# Small-q cut-off for the $r_s=2$ bohr run

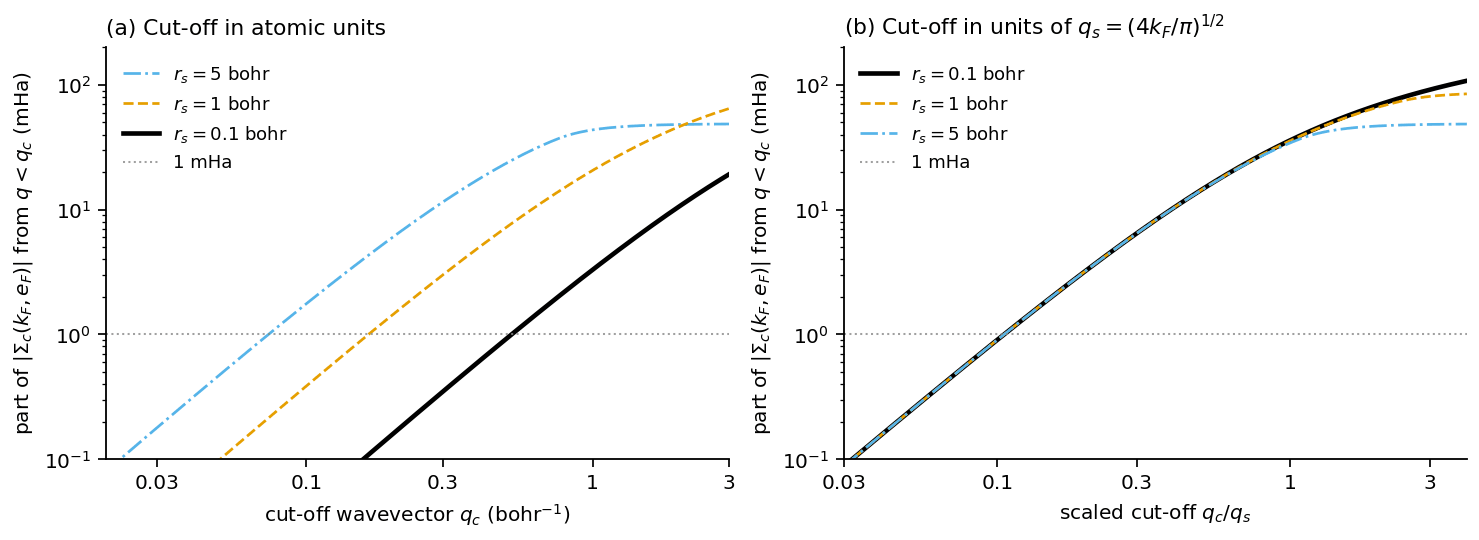

Hi Nomvula,

Set $q_c=0.10$ bohr$^{-1}$. You can then leave out the sphere $q<q_c$ without a correction and keep the error in $\Sigma_c(k_F,e_F)$, the $G_0W_0$ correlation self-energy of the uniform electron gas at its Fermi surface, below 1 mHa.

Your density isn't drawn, but panel (b) supplies it. Around the dotted line, the curves for $r_s=1$ and 5 bohr lie on top of each other, so yours must too. Read the scaled cut-off where they meet that line and multiply by your $q_s$. With the Fermi wavevector $k_F=0.96$ bohr$^{-1}$,

$$q_s=\sqrt{4k_F/\pi}=1.11\ \text{bohr}^{-1}.$$

The product comes out slightly above 0.10; I rounded down for margin.

If you change density later, scale the cut-off with $\sqrt{k_F}$, not with $k_F$. Panel (a) shows the difference: from $r_s=5$ to 1 bohr, $k_F$ grows fivefold, but compare where the blue and orange curves cross 1 mHa. The shift is only about $\sqrt5$, because screening sets the scale at small $q$.

The omitted part is negative, so dropping it leaves your chemical potential slightly too high.

Best,
Mateo